# Steady halogen coverage when silicon leaves as a dihalide

A halogen X reaches a silicon surface, binds there, and leaves again as SiX$_2$, taking one silicon atom with it. This guide derives the steady coverage and the silicon removal rate from a count of halogen atoms. At each **Predict** prompt, write your answer down before reading on.

## 1. Premises and conventions

The surface has $N$ adsorption sites per unit area, and each site holds at most one halogen atom. The coverage $\theta$ is the fraction of sites that are occupied, so the surface carries $N\theta$ halogen atoms per unit area. The derivation rests on five premises.

1. **Supply.** Halogen atoms arrive with flux $F$, counted in atoms per area and time. An atom that meets a vacant site sticks with probability $s$; one that meets an occupied site does not stick. The constant $s$ satisfies $0<s\le 1$.
2. **Removal.** SiX$_2$ units leave at the rate $kN\theta^2$ per area and time. The factor $\theta^2$ is the probability that two given sites are both occupied when occupation is random and uncorrelated. The constant $k$ has the unit of inverse time.
3. **No other loss.** Halogen leaves the surface in SiX$_2$ and in no other form.
4. **Renewal.** The silicon uncovered by a departing SiX$_2$ keeps the site density at $N$, and the sites set free are vacant.
5. **Constant conditions.** $F$, $s$, $k$ and $N$ do not change with time and are positive.

A beam of X$_2$ molecules needs one more statement. Let $\Phi$ be its flux in molecules per area and time. Suppose that a molecule meeting a vacant site is captured with probability $s$, and that both its atoms then bind, the second one after moving to another vacant site. Each capture delivers two atoms, so the atoms bind at the rate

$$2s\Phi(1-\theta)=sF(1-\theta),\qquad F=2\Phi .$$

The molecular beam therefore obeys premise 1 with $F$ equal to twice the molecular flux.

## 2. The halogen balance

**Predict.** Silicon leaves at the rate $kN\theta^2$. At what rate does halogen leave?

Each SiX$_2$ carries two halogen atoms, so halogen leaves at the rate $2kN\theta^2$. The number of adsorbed atoms per area, $N\theta$, changes by arrival minus departure:

$$N\frac{d\theta}{dt}=sF(1-\theta)-2kN\theta^2 .$$

Divide by $N$ and collect the constants in one dimensionless number:

$$\frac{d\theta}{dt}=2k\left[a(1-\theta)-\theta^2\right],\qquad a=\frac{sF}{2kN}.$$

The 2 in the denominator of $a$ is the number of halogen atoms in one SiX$_2$.

## 3. Solving for the steady coverage

In the steady state the bracket vanishes:

$$\theta^2+a\theta-a=0 .$$

The quadratic formula gives

$$\theta=\frac{-a\pm\sqrt{a^2+4a}}{2}.$$

**Predict.** Which sign belongs to a coverage, and how can you be sure that the result does not exceed 1?

The product of the two roots is $-a$, which is negative. One root is therefore negative and cannot be a coverage. The other carries the plus sign:

$$\boxed{\;\theta=\frac{-a+\sqrt{a^2+4a}}{2}\;}$$

For the upper bound, note that $a^2+4a<a^2+4a+4=(a+2)^2$. Hence $\sqrt{a^2+4a}<a+2$, and so $\theta<1$. The steady coverage lies strictly between 0 and 1 for every positive $a$.

A second form makes the limits easier to read. Multiply numerator and denominator by $a+\sqrt{a^2+4a}$. The numerator becomes $(a^2+4a)-a^2=4a$, and

$$\theta=\frac{2a}{a+\sqrt{a^2+4a}}=\frac{2}{1+\sqrt{1+4/a}} .$$

As $a$ grows, $4/a$ falls, the denominator falls, and $\theta$ rises. More supply or slower desorption raises the coverage.

## 4. Does the surface reach this state?

**Predict.** Start with a clean surface, then with a fully covered one. In which direction does $\theta$ move in each case?

Write $g(\theta)=a(1-\theta)-\theta^2$, so that $d\theta/dt=2kg$. At the two ends, $g(0)=a>0$ and $g(1)=-1<0$. The slope $g'(\theta)=-a-2\theta$ is negative throughout the interval. Thus $g$ is positive below the steady coverage and negative above it. The clean surface fills, the covered surface empties, and both approach the same steady value.

The time scale follows from a small departure $\delta$ from the steady coverage. To first order in $\delta$,

$$\frac{d\delta}{dt}=2kg'(\theta)\,\delta=-2k(a+2\theta)\,\delta .$$

The boxed result gives $a+2\theta=\sqrt{a^2+4a}$. The departure decays as $e^{-t/\tau}$ with

$$\tau=\frac{1}{2k\sqrt{a^2+4a}} .$$

## 5. The silicon removal rate

Let $R$ be the number of silicon atoms removed per area and time. Each SiX$_2$ contains one silicon atom, so $R=kN\theta^2$.

**Predict.** Use the steady balance to write $R$ without $k$.

In the steady state, $2kN\theta^2=sF(1-\theta)$. Half of this is $R$:

$$R=kN\theta^2=\frac{sF}{2}(1-\theta).$$

Because $0<\theta<1$, the two forms give two upper bounds:

$$R<kN,\qquad R<\frac{sF}{2}.$$

The first is the *desorption ceiling*, the rate at which a full surface would release silicon. The second is the *supply ceiling*, the rate that would follow if each arriving atom met a vacant site. Their ratio is the parameter already in use:

$$\frac{sF/2}{kN}=a .$$

So $a<1$ means that the supply ceiling is the lower one, and $a>1$ means that the desorption ceiling is the lower one.

### Fast desorption

Let $k\to\infty$ at fixed $sF$ and $N$. Then $a\to0$, the term $4/a$ grows without bound, and $\theta\to0$. The second form of $R$ gives

$$R\to\frac{sF}{2}.$$

Two halogen atoms are spent on each silicon atom, hence the factor $1/2$.

The approach to this limit follows from $\theta^2/a=1-\theta\to1$. To leading order $\theta\simeq\sqrt a$, so

$$R\simeq\frac{sF}{2}\left(1-\sqrt a\right),\qquad a\to0 .$$

### Fast supply

Let $sF\to\infty$ at fixed $k$ and $N$. Then $a\to\infty$, the term $4/a$ vanishes, and $\theta\to1$. The first form of $R$ gives

$$R\to kN .$$

**Predict.** How does the vacant fraction $1-\theta$ vanish as $a$ grows?

The steady equation reads $a(1-\theta)=\theta^2$, and its right side tends to 1. Therefore $1-\theta\simeq1/a$. Squaring $\theta\simeq1-1/a$ and keeping the first correction gives

$$R\simeq kN\left(1-\frac{2}{a}\right),\qquad a\to\infty .$$

## 6. How the rate responds to flux and temperature

Between the limits, the logarithmic slope of $R$ tells which ceiling has more influence. Take the logarithm of $\theta^2=a(1-\theta)$ and differentiate:

$$2\,d\ln\theta=d\ln a-\frac{\theta}{1-\theta}\,d\ln\theta .$$

Collect the terms in $d\ln\theta$. Their coefficient is $2+\theta/(1-\theta)=(2-\theta)/(1-\theta)$, so

$$\frac{d\ln\theta}{d\ln a}=\frac{1-\theta}{2-\theta}.$$

At fixed $k$, $s$ and $N$, $d\ln a=d\ln F$ and $d\ln R=2\,d\ln\theta$. The reaction order in the flux is

$$m=\frac{d\ln R}{d\ln F}=\frac{2(1-\theta)}{2-\theta}.$$

It falls from 1 at $\theta\to0$ to 0 at $\theta\to1$.

**Predict.** What is the corresponding slope with respect to $k$ at fixed flux?

Now $d\ln a=-d\ln k$, while $R=kN\theta^2$ also contains $k$ directly:

$$\frac{d\ln R}{d\ln k}=1-\frac{2(1-\theta)}{2-\theta}=\frac{\theta}{2-\theta}.$$

The two slopes add up to 1.

Suppose further that $k=\nu e^{-E/(k_BT)}$, and that $\nu$, $E$, $s$, $F$ and $N$ do not depend on temperature. Then $d\ln k/dT=E/(k_BT^2)$. The apparent activation energy of the removal rate is

$$E_{\rm app}=k_BT^2\frac{d\ln R}{dT}=\frac{\theta}{2-\theta}\,E .$$

It tends to $E$ on a full surface and to 0 on an empty one.

Three coverages with simple fractions let you check your own algebra. Choose $\theta$, find $a=\theta^2/(1-\theta)$, and evaluate the rest.

| $\theta$ | $a$ | $R/(kN)$ | $R/(sF/2)$ | $m$ | $E_{\rm app}/E$ |
|---|---|---|---|---|---|
| 1/4 | 1/12 | 1/16 | 3/4 | 6/7 | 1/7 |
| 1/2 | 1/2 | 1/4 | 1/2 | 2/3 | 1/3 |
| 3/4 | 9/4 | 9/16 | 1/4 | 2/5 | 3/5 |

## 7. Changing the adsorption premise

The factor $1-\theta$ for a molecular beam came from the premise that the second atom finds a vacant site by moving. Replace it by a stricter premise: a molecule is captured with probability $s$ if two given sites are both vacant at impact, and not otherwise. With random occupation the atoms then bind at the rate $2s\Phi(1-\theta)^2=sF(1-\theta)^2$.

**Predict.** Will the steady coverage be higher or lower? Will the two limiting removal rates change?

The new balance is $a(1-\theta)^2=\theta^2$. Both $1-\theta$ and $\theta$ are non-negative, so the positive square root applies:

$$\frac{\theta}{1-\theta}=\sqrt a,\qquad \theta_2=\frac{\sqrt a}{1+\sqrt a}.$$

Insert the earlier steady coverage $\theta$ into the new net rate. Since $\theta^2=a(1-\theta)$,

$$a(1-\theta)^2-\theta^2=-a\theta(1-\theta)<0 .$$

At that coverage the surface would lose halogen. The new net rate falls with increasing coverage on the interval from 0 to 1, so its zero lies lower: $\theta_2<\theta$. The removal rate is lower too:

$$R_2=kN\theta_2^2=\frac{kN\,a}{(1+\sqrt a)^2}=\frac{sF/2}{(1+\sqrt a)^2}.$$

The last form tends to $sF/2$ for fast desorption, and $kN\theta_2^2$ tends to $kN$ for fast supply. The limits are unchanged, while the passage between them depends on the adsorption premise.

## 8. Illustration: a Br$_2$ beam on a model Si(100) surface

Return to the first adsorption premise. A beam of Br$_2$ with flux $\Phi=$ 5 × 10¹⁴ cm$^{-2}$ s$^{-1}$ strikes a model Si(100) surface at 850 K, and silicon leaves as SiBr$_2$. The model uses these assumed parameters:

- site density $N=$ 7 × 10¹⁴ cm$^{-2}$;
- capture probability $s=$ 0.5;
- desorption prefactor $\nu=$ 10¹³ s$^{-1}$ and barrier $E=$ 2.2 eV;
- density of silicon atoms in the solid $n=$ 5 × 10²² cm$^{-3}$.

**Predict.** Which flux enters $a$: the molecular flux or twice that value?

The atom flux enters: $F=2\Phi=$ 1.00 × 10¹⁵ cm$^{-2}$ s$^{-1}$. The calculation then runs in order.

1. The desorption constant is $k=\nu e^{-E/(k_BT)}=$ 0.903 s$^{-1}$.
2. The supply parameter is $a=sF/(2kN)=$ 0.395.
3. The steady coverage is $\theta=$ 0.461.
4. The removal rate is $R=kN\theta^2=$ 1.35 × 10¹⁴ cm$^{-2}$ s$^{-1}$.

The halogen balance checks the last step: $(sF/2)(1-\theta)=$ 1.35 × 10¹⁴ cm$^{-2}$ s$^{-1}$.

The supply ceiling is $sF/2=$ 2.50 × 10¹⁴ cm$^{-2}$ s$^{-1}$, and the desorption ceiling is $kN=$ 6.32 × 10¹⁴ cm$^{-2}$ s$^{-1}$. The rate lies below both, and the supply ceiling is the lower one because $a<1$.

Step 4, the removal rate $R=kN\theta^2$, is repeated in the figure over a range of temperatures, with the molecular flux held at $\Phi=$ 5 × 10¹⁴ cm$^{-2}$ s$^{-1}$ and $s$, $N$, $\nu$ and $E$ at their assumed values. On the cold side $R$ runs just below the desorption ceiling $kN$, and on the hot side it levels off towards the supply ceiling $sF/2$. The ceilings cross where $a=1$, and around that temperature the rate lies clearly below both.

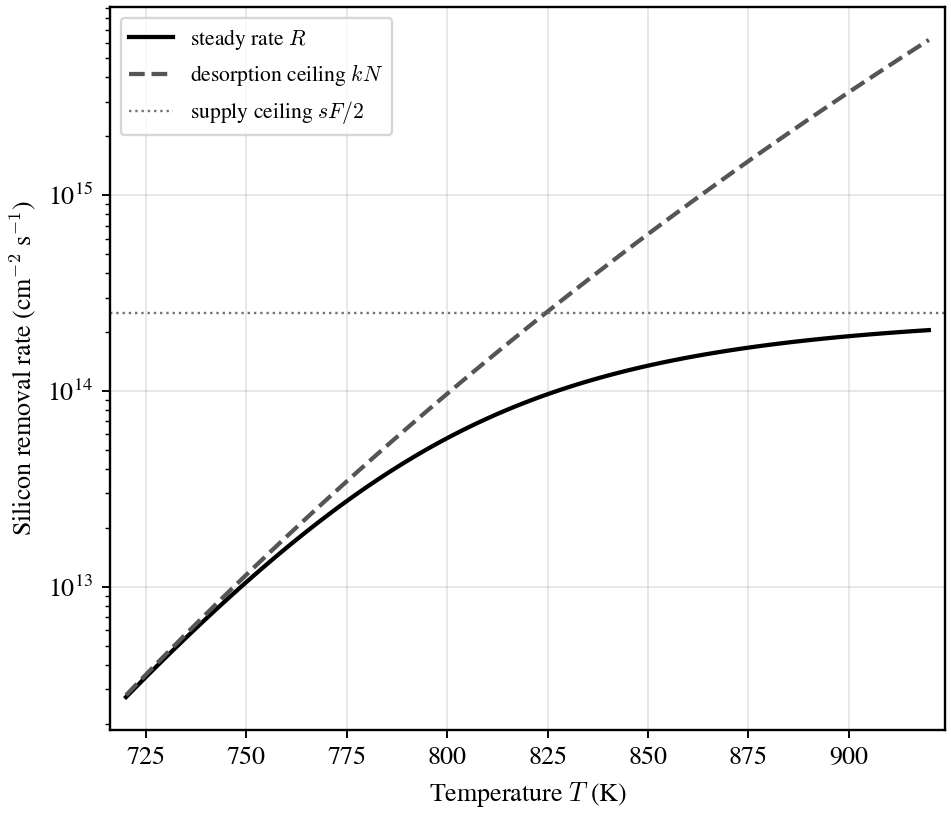

Each removed atom accounts for a volume $1/n$, so the surface recedes at $R/n=$ 1.62 nm per minute. The reaction order in the flux is $m=$ 0.700, and the apparent activation energy is 0.660 eV, compared with the assumed barrier of 2.2 eV. A small disturbance of the coverage decays with $\tau=$ 0.420 s. These values belong to the model with its assumed parameters.